\section*{Reaction orders as a measure of surface coverage}

\subsection*{1. Premises and conventions}

Silicon grows from SiH$_2$Cl$_2$ (index D) in a gas that also contains H$_2$ and HCl. Five premises define the model.

\paragraph{P1. Sites.} The surface carries $N_s$ equivalent sites per unit area, and growth renews them. A site is free (symbol $*$), holds one H atom, or holds one Cl atom. The three fractions obey
\begin{equation}
\theta_f+\theta_{\mathrm{H}}+\theta_{\mathrm{Cl}}=1 .
\label{eq:sites}
\end{equation}
Occupations of different sites are uncorrelated. Rate constants depend on temperature and are independent of coverage.

\paragraph{P2. Gas.} The gas is ideal, the temperature is fixed and the surface is in a steady state. The partial pressures $p_{\mathrm{H_2}}$, $p_{\mathrm{HCl}}$ and $p_{\mathrm{D}}$ are the values at the surface. They are positive and can be set independently.

\paragraph{P3. Adsorption.} H$_2$ and HCl adsorb dissociatively and reversibly:
\begin{equation}
\mathrm{H_2}+2{*}\rightleftharpoons 2\,\mathrm{H}^{*},
\qquad
\mathrm{HCl}+2{*}\rightleftharpoons \mathrm{H}^{*}+\mathrm{Cl}^{*} .
\label{eq:steps}
\end{equation}
By P1 and mass action, their net rates per site are
\begin{equation}
w_1=k_1p_{\mathrm{H_2}}\theta_f^2-k_{-1}\theta_{\mathrm{H}}^2,
\qquad
w_2=k_2p_{\mathrm{HCl}}\theta_f^2-k_{-2}\theta_{\mathrm{H}}\theta_{\mathrm{Cl}} .
\label{eq:rates}
\end{equation}
Counting factors for pairs of sites are absorbed in the $k$'s. The equilibrium constants $K_1=k_1/k_{-1}$ and $K_2=k_2/k_{-2}$ have the dimension of inverse pressure.

\paragraph{P4. Deposition.} The rate-determining step needs $n$ free sites, with $n\ge1$ a constant. By P1 the probability of finding them is $\theta_f^n$. The deposition rate per site, $r$, and the growth velocity, $G$, are
\begin{equation}
r=k_{\mathrm{D}}p_{\mathrm{D}}\theta_f^{\,n},
\qquad
G=\Omega N_s r ,
\label{eq:growth}
\end{equation}
with $\Omega$ the volume per atom of the crystal. The steps that follow are taken as instantaneous, so their intermediates occupy no sites. Each event leaves one Si atom in the crystal and two H and two Cl atoms on the surface. No silicon is removed.

\paragraph{P5. HCl-rich gas.} Let $\varepsilon$ be the chlorine supply from the precursor divided by that from adsorbing HCl:
\begin{equation}
\varepsilon=\frac{2r}{k_2p_{\mathrm{HCl}}\theta_f^2}
=\frac{2k_{\mathrm{D}}p_{\mathrm{D}}}{k_2p_{\mathrm{HCl}}}\,\theta_f^{\,n-2} .
\label{eq:eps}
\end{equation}
``HCl-rich'' means the limit $\varepsilon\to0$. Section 7 treats finite $\varepsilon$.

\paragraph{Orders.} The order in gas $i$ is the local logarithmic slope
\begin{equation}
m_i=\left(\frac{\partial\ln G}{\partial\ln p_i}\right)_{T,\;p_{j\ne i}} .
\label{eq:order}
\end{equation}
The other partial pressures are held fixed, so the total pressure changes with $p_i$ unless an inert diluent compensates. The units of $G$ and $p_i$ add constants to the logarithms and drop out of the slope.

\subsection*{2. Steady state and coverages}

The first step of \eqref{eq:steps} supplies two H atoms, the second one H and one Cl, and deposition two of each. The balances are
\begin{equation}
\frac{d\theta_{\mathrm{H}}}{dt}=2w_1+w_2+2r=0,
\qquad
\frac{d\theta_{\mathrm{Cl}}}{dt}=w_2+2r=0 .
\label{eq:balance}
\end{equation}
Subtraction gives $w_1=0$: the H$_2$ step is at equilibrium. The second balance gives $w_2=-2r$: two HCl molecules leave per Si atom deposited. Insert \eqref{eq:rates} and use the definition \eqref{eq:eps}:
\begin{equation}
\theta_{\mathrm{H}}^2=K_1p_{\mathrm{H_2}}\theta_f^2,
\qquad
\theta_{\mathrm{H}}\theta_{\mathrm{Cl}}=K_2p_{\mathrm{HCl}}(1+\varepsilon)\,\theta_f^2 .
\label{eq:steady}
\end{equation}
Under P5 the factor $1+\varepsilon$ becomes 1, and the HCl step is at equilibrium as well.

Take the positive root of the first relation and divide the second by it:
\begin{equation}
\frac{\theta_{\mathrm{H}}}{\theta_f}=a\equiv\sqrt{K_1p_{\mathrm{H_2}}},
\qquad
\frac{\theta_{\mathrm{Cl}}}{\theta_f}=b\equiv\frac{K_2p_{\mathrm{HCl}}}{\sqrt{K_1p_{\mathrm{H_2}}}} .
\label{eq:ab}
\end{equation}
The site balance \eqref{eq:sites} becomes $\theta_f(1+a+b)=1$. Hence
\begin{equation}
\theta_f=\frac1Z,\qquad
\theta_{\mathrm{H}}=\frac aZ,\qquad
\theta_{\mathrm{Cl}}=\frac bZ,\qquad
Z=1+a+b .
\label{eq:cover}
\end{equation}
The terms of $Z$ are the relative weights of the three states of a site. With \eqref{eq:growth} the rate law is
\begin{equation}
G=\frac{\Omega N_sk_{\mathrm{D}}\,p_{\mathrm{D}}}
{\left(1+\sqrt{K_1p_{\mathrm{H_2}}}+K_2p_{\mathrm{HCl}}/\sqrt{K_1p_{\mathrm{H_2}}}\right)^{n}} .
\label{eq:law}
\end{equation}

\subsection*{3. The orders}

At fixed temperature the prefactor of \eqref{eq:law} is constant, so
\begin{equation}
d\ln G=d\ln p_{\mathrm{D}}-n\,d\ln Z .
\label{eq:dlnG}
\end{equation}
Write $da=a\,d\ln a$ and $db=b\,d\ln b$, and divide $dZ=da+db$ by $Z$. By \eqref{eq:cover} the coefficients are the coverages:
\begin{equation}
d\ln Z=\theta_{\mathrm{H}}\,d\ln a+\theta_{\mathrm{Cl}}\,d\ln b .
\label{eq:dlnZ}
\end{equation}
The weights \eqref{eq:ab} are powers of the pressures:
\begin{equation}
d\ln a=\tfrac12\,d\ln p_{\mathrm{H_2}},
\qquad
d\ln b=d\ln p_{\mathrm{HCl}}-\tfrac12\,d\ln p_{\mathrm{H_2}} .
\label{eq:dlnab}
\end{equation}
Insert \eqref{eq:dlnab} in \eqref{eq:dlnZ}, and the result in \eqref{eq:dlnG}:
\begin{equation}
d\ln G=d\ln p_{\mathrm{D}}-n\theta_{\mathrm{Cl}}\,d\ln p_{\mathrm{HCl}}
+\frac n2\left(\theta_{\mathrm{Cl}}-\theta_{\mathrm{H}}\right)d\ln p_{\mathrm{H_2}} .
\label{eq:total}
\end{equation}
By the definition \eqref{eq:order}, the coefficients are the orders. Under P1--P5,
\begin{equation}
\boxed{\;m_{\mathrm{HCl}}=-n\,\theta_{\mathrm{Cl}},\qquad
m_{\mathrm{H_2}}=\frac n2\left(\theta_{\mathrm{Cl}}-\theta_{\mathrm{H}}\right),\qquad
m_{\mathrm{D}}=1\;}
\label{eq:result}
\end{equation}
The rate constants and the temperature enter these orders through the coverages alone.

\paragraph{Sign in HCl.} HCl raises $b$ and leaves $a$ unchanged. It therefore lowers the free fraction, and $-n<m_{\mathrm{HCl}}<0$.

\paragraph{Sign in H$_2$.} Hydrogen acts twice. It raises $a$, which blocks sites and contributes $-n\theta_{\mathrm{H}}/2$. It lowers $b$, because adsorbed H removes Cl as HCl, and this contributes $+n\theta_{\mathrm{Cl}}/2$. Hydrogen thus speeds growth where Cl outnumbers H on the surface and slows it where H outnumbers Cl.

At fixed $p_{\mathrm{HCl}}$ the product $ab=K_2p_{\mathrm{HCl}}$ is fixed. Since $a+b\ge2\sqrt{ab}$, with equality at $a=b$, the rate has a maximum as a function of $p_{\mathrm{H_2}}$. In terms of the coverages at any starting pressure $p_{\mathrm{H_2}}$, its position and height are
\begin{equation}
p_{\mathrm{H_2}}^{\max}=\frac{K_2}{K_1}\,p_{\mathrm{HCl}}
=\frac{\theta_{\mathrm{Cl}}}{\theta_{\mathrm{H}}}\,p_{\mathrm{H_2}},
\qquad
\frac{G^{\max}}{G}=\left(\theta_f+2\sqrt{\theta_{\mathrm{H}}\theta_{\mathrm{Cl}}}\right)^{-n} .
\label{eq:max}
\end{equation}
The bracket is the smallest value of $Z$, namely $1+2\sqrt{ab}$, divided by the starting value.

\subsection*{4. Coverages from two orders}

The map from $(\theta_{\mathrm{H}},\theta_{\mathrm{Cl}})$ to $(m_{\mathrm{HCl}},m_{\mathrm{H_2}})$ in \eqref{eq:result} is linear, with determinant $-n^2/2\ne0$. For known $n$ it has a unique inverse. The first relation gives $\theta_{\mathrm{Cl}}$, the second gives $\theta_{\mathrm{H}}=\theta_{\mathrm{Cl}}-2m_{\mathrm{H_2}}/n$, and \eqref{eq:sites} gives $\theta_f$:
\begin{equation}
\boxed{\;\theta_{\mathrm{Cl}}=-\frac{m_{\mathrm{HCl}}}{n},\qquad
\theta_{\mathrm{H}}=-\frac{m_{\mathrm{HCl}}+2m_{\mathrm{H_2}}}{n},\qquad
\theta_f=1+\frac{2\left(m_{\mathrm{HCl}}+m_{\mathrm{H_2}}\right)}{n}\;}
\label{eq:invert}
\end{equation}
Neither the absolute rate nor $N_s$ nor any rate constant is needed. With the pressures known, \eqref{eq:steady} at $\varepsilon=0$ then yields the equilibrium constants:
\begin{equation}
K_1=\frac{\theta_{\mathrm{H}}^2}{\theta_f^2\,p_{\mathrm{H_2}}},
\qquad
K_2=\frac{\theta_{\mathrm{H}}\theta_{\mathrm{Cl}}}{\theta_f^2\,p_{\mathrm{HCl}}} .
\label{eq:K}
\end{equation}

\paragraph{Admissible orders.} The three fractions in \eqref{eq:invert} must be positive:
\begin{equation}
m_{\mathrm{HCl}}<0,\qquad
m_{\mathrm{HCl}}+2m_{\mathrm{H_2}}<0,\qquad
m_{\mathrm{HCl}}+m_{\mathrm{H_2}}>-\frac n2 .
\label{eq:triangle}
\end{equation}
In the plane $(m_{\mathrm{HCl}},m_{\mathrm{H_2}})$ this is the interior of a triangle. Its corners are the bare surface $(0,0)$, the H-covered surface $(0,-n/2)$ and the Cl-covered surface $(-n,n/2)$. A pair of orders outside it contradicts at least one premise or the chosen $n$.

\paragraph{Results without $n$.} Division of the first two relations of \eqref{eq:invert} cancels $n$, and the last inequality of \eqref{eq:triangle} bounds $n$ from below:
\begin{equation}
\frac{\theta_{\mathrm{H}}}{\theta_{\mathrm{Cl}}}=1+\frac{2m_{\mathrm{H_2}}}{m_{\mathrm{HCl}}},
\qquad
n>n_{\min}\equiv-2\left(m_{\mathrm{HCl}}+m_{\mathrm{H_2}}\right) .
\label{eq:nfree}
\end{equation}
Every $n\ge1$ above $n_{\min}$ gives positive fractions and, through \eqref{eq:K}, constants that reproduce the same two orders. Two orders at one operating point therefore leave $n$ undetermined.

\paragraph{Uncertainty.} Let the two orders have independent errors of equal standard deviation $\sigma$, and let $n$ be known. The relations \eqref{eq:invert} are linear, so the variances add with squared coefficients:
\begin{equation}
\sigma_{\mathrm{Cl}}=\frac{\sigma}{n},\qquad
\sigma_{\mathrm{H}}=\frac{\sqrt5\,\sigma}{n},\qquad
\sigma_f=\frac{2\sqrt2\,\sigma}{n} .
\label{eq:errors}
\end{equation}

\subsection*{5. Finite pressure steps and the value of $n$}

Multiply $p_{\mathrm{HCl}}$ by $s\ne1$ at fixed other pressures, and call the new rate $G_s$. Then $b\to sb$, and $Z$ grows by $(s-1)b$. Separately, multiply $p_{\mathrm{H_2}}$ by $u\ne1$ and call the new rate $G_u$. Then $a\to a\sqrt u$ and $b\to b/\sqrt u$. Since $G\propto Z^{-n}$, the ratios of new to old $Z$ are
\begin{equation}
\begin{aligned}
\rho_s&\equiv\left(G/G_s\right)^{1/n}=1+(s-1)\,\theta_{\mathrm{Cl}},\\
\rho_u&\equiv\left(G/G_u\right)^{1/n}=1+\left(\sqrt u-1\right)\theta_{\mathrm{H}}-\left(1-1/\sqrt u\right)\theta_{\mathrm{Cl}} .
\end{aligned}
\label{eq:finite}
\end{equation}
The coverages here are those of the starting point. Solving for them gives
\begin{equation}
\theta_{\mathrm{Cl}}=\frac{\rho_s-1}{s-1},
\qquad
\theta_{\mathrm{H}}=\frac{\rho_u-1}{\sqrt u-1}+\frac{\theta_{\mathrm{Cl}}}{\sqrt u} .
\label{eq:finiteinv}
\end{equation}
For known $n$, three rates thus fix both coverages for steps of any size within P1--P5. For $s,u\to1$, \eqref{eq:finiteinv} reduces to \eqref{eq:invert}.

The slope of a chord on a double-logarithmic plot is a different quantity. Integrate \eqref{eq:result} over the HCl step:
\begin{equation}
\bar m\equiv\frac{\ln(G_s/G)}{\ln s}
=-\frac{n}{\ln s}\int_1^s\theta_{\mathrm{Cl}}(x\,p_{\mathrm{HCl}})\,\frac{dx}{x} .
\label{eq:chord}
\end{equation}
So $-\bar m/n$ is the mean coverage over the logarithmic interval. From \eqref{eq:cover}, $\partial\theta_{\mathrm{Cl}}/\partial\ln p_{\mathrm{HCl}}=\theta_{\mathrm{Cl}}(1-\theta_{\mathrm{Cl}})>0$, so this mean lies between the coverages at the two ends.

The change of the local order along the step determines $n$. Let $m$ and $m_s$ be the orders in HCl before and after the step. From $1/\theta_{\mathrm{Cl}}=1+(1+a)/b$ and \eqref{eq:result},
\begin{equation}
-\frac nm=1+\frac{1+a}{b},
\qquad
-\frac{ns}{m_s}=s+\frac{1+a}{b} .
\label{eq:two}
\end{equation}
Subtraction removes $a$ and $b$:
\begin{equation}
n=\frac{s-1}{1/m-s/m_s} .
\label{eq:n}
\end{equation}

\subsection*{6. Other paths in pressure}

Equation \eqref{eq:total} gives the slope along any path. Two cases follow.

Scale the total pressure $P$ at fixed composition. Every $d\ln p_i$ equals $d\ln P$, so the orders add:
\begin{equation}
m_P=1+m_{\mathrm{HCl}}+m_{\mathrm{H_2}}=1-\frac n2\left(1-\theta_f\right) .
\label{eq:mP}
\end{equation}
For known $n$, this single slope gives the free fraction. For $n=2$ it equals $\theta_f$.

Add HCl at fixed $P$ and $p_{\mathrm{D}}$ by displacing H$_2$. Then $dp_{\mathrm{H_2}}=-dp_{\mathrm{HCl}}$, and
\begin{equation}
\frac{d\ln G}{d\ln p_{\mathrm{HCl}}}=m_{\mathrm{HCl}}-\frac{p_{\mathrm{HCl}}}{p_{\mathrm{H_2}}}\,m_{\mathrm{H_2}} .
\label{eq:displace}
\end{equation}
The second term must be removed before such a slope is used in \eqref{eq:invert}.

\subsection*{7. Finite chlorine supply from the precursor}

Keep P1--P4 and drop P5. By \eqref{eq:steady}, $\theta_{\mathrm{Cl}}/\theta_f=b(1+\varepsilon)$, so $1/\theta_f=1+a+b(1+\varepsilon)$. Put $\eta=\varepsilon/(1+\varepsilon)$, so that $d\ln(1+\varepsilon)=\eta\,d\ln\varepsilon$. Differentiate as in \eqref{eq:dlnZ}, and take $d\ln\varepsilon$ from \eqref{eq:eps}:
\begin{equation}
\begin{aligned}
-d\ln\theta_f&=\theta_{\mathrm{H}}\,d\ln a+\theta_{\mathrm{Cl}}\left(d\ln b+\eta\,d\ln\varepsilon\right),\\
d\ln\varepsilon&=d\ln p_{\mathrm{D}}-d\ln p_{\mathrm{HCl}}+(n-2)\,d\ln\theta_f .
\end{aligned}
\label{eq:deps}
\end{equation}
Collect the terms in $d\ln\theta_f$ on the left. Their coefficient is $-\Delta$, where $\Delta=1+(n-2)\eta\,\theta_{\mathrm{Cl}}$. It satisfies $\Delta>0$, because $n\ge1$ and $\eta\,\theta_{\mathrm{Cl}}<1$. With \eqref{eq:dlnab} and $d\ln G=d\ln p_{\mathrm{D}}+n\,d\ln\theta_f$,
\begin{equation}
m_{\mathrm{HCl}}=-\frac{n(1-\eta)\,\theta_{\mathrm{Cl}}}{\Delta},\qquad
m_{\mathrm{H_2}}=\frac{n\left(\theta_{\mathrm{Cl}}-\theta_{\mathrm{H}}\right)}{2\Delta},\qquad
m_{\mathrm{D}}=1-\frac{n\eta\,\theta_{\mathrm{Cl}}}{\Delta} .
\label{eq:general}
\end{equation}
For $\varepsilon\to0$ these return to \eqref{eq:result}. The ratio of $1-m_{\mathrm{D}}$ to $-m_{\mathrm{HCl}}$ is $\eta/(1-\eta)$, that is,
\begin{equation}
\varepsilon=\frac{1-m_{\mathrm{D}}}{-m_{\mathrm{HCl}}} .
\label{eq:test}
\end{equation}
The order in the precursor therefore tests P5 without knowledge of $n$. For $n=2$, $\Delta=1$ and $\varepsilon$ is independent of coverage. The inversion is then
\begin{equation}
\theta_{\mathrm{Cl}}=-\tfrac12(1+\varepsilon)\,m_{\mathrm{HCl}},
\qquad
\theta_{\mathrm{H}}=\theta_{\mathrm{Cl}}-m_{\mathrm{H_2}} .
\label{eq:corrected}
\end{equation}

\subsection*{8. Illustration: HCl-rich SiH$_2$Cl$_2$ growth at 850\,$^\circ$C}

Take $p_{\mathrm{H_2}}=2$ kPa, $p_{\mathrm{HCl}}=20$ Pa and $p_{\mathrm{D}}=2$ Pa at 850\,$^\circ$C. Take as made-up readings the local orders $m_{\mathrm{HCl}}=-1.2$ and $m_{\mathrm{H_2}}=0.45$, each with $\sigma=0.04$. Assume $n=2$. All results below belong to this model surface.

\paragraph{Without $n$.} The order in H$_2$ is positive, so Cl outnumbers H. Equation \eqref{eq:nfree} gives $\theta_{\mathrm{H}}/\theta_{\mathrm{Cl}}=0.25$ and $n_{\min}=1.50$. The readings exclude $n=1$ and admit the assumed value.

\paragraph{Coverages.} Equations \eqref{eq:invert} and \eqref{eq:errors} give
\begin{equation}
\theta_{\mathrm{Cl}}=0.600\pm0.020,\qquad
\theta_{\mathrm{H}}=0.150\pm0.045,\qquad
\theta_f=0.250\pm0.057 .
\label{eq:numbers}
\end{equation}
With the central values, the rate is $\theta_f^n=0.0625$ times that of a bare surface at the same $p_{\mathrm{D}}$. From \eqref{eq:K}, $1/K_1=5.56$ kPa and $1/K_2=13.9$ Pa. By \eqref{eq:max}, the rate peaks at a hydrogen pressure of 8 kPa, where it is 1.38 times the starting rate.

\paragraph{Doubling the HCl pressure.} By \eqref{eq:finite} with $s=2$, the rate falls to 0.391 of its starting value, and $\theta_{\mathrm{Cl}}$ rises to $s\theta_{\mathrm{Cl}}/\rho_s=0.750$. The chord slope is $\bar m=-1.36$. It corresponds to a mean coverage of 0.678, between the two end values. The local order after the step is $m_s=-1.50$. With an assumed $n=4$ instead, the same starting readings would give $\theta_{\mathrm{Cl}}=0.300$ and $m_s=-1.85$. The two predictions for $m_s$ differ by 0.35, which is how \eqref{eq:n} separates the two exponents.

The exponents $n=2$ and $n=4$ are compared in the figure through the local order $m_{\mathrm{HCl}}=-n\theta_{\mathrm{Cl}}$, plotted against $p_{\mathrm{HCl}}$ in the HCl-rich limit at $p_{\mathrm{H_2}}=2$ kPa. Both curves reproduce the reading $m_{\mathrm{HCl}}=-1.2$ at 20 Pa, so they cross there, but at 40 Pa they are already 0.35 apart. At higher pressures Cl fills the surface and each curve approaches its own limit $-n$.

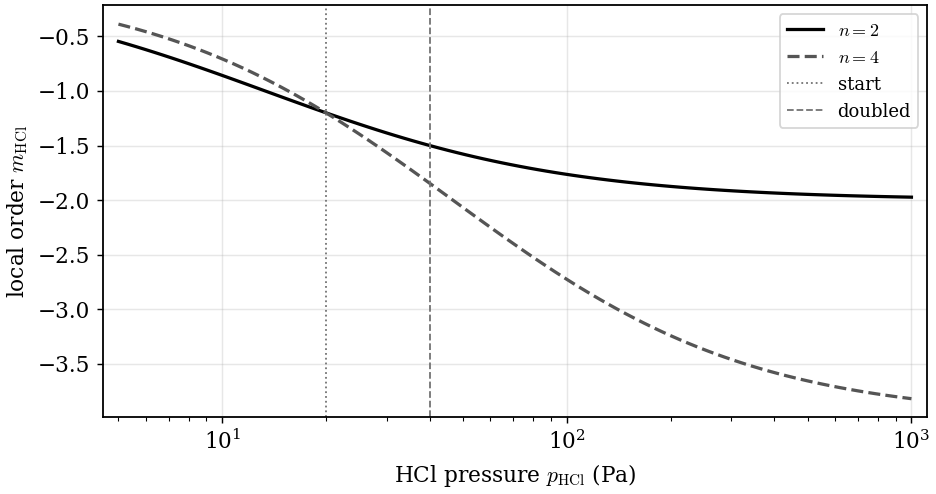

\paragraph{Check of P5.} Return to $n=2$ and assume $k_{\mathrm{D}}/k_2=0.1$. Then \eqref{eq:eps} gives $\varepsilon=0.020$, and \eqref{eq:test} gives $m_{\mathrm{D}}=0.976$. The inversion \eqref{eq:corrected} yields $\theta_{\mathrm{Cl}}=0.612$, $\theta_{\mathrm{H}}=0.162$ and $\theta_f=0.226$. Each differs from its value in \eqref{eq:numbers} by less than one standard deviation.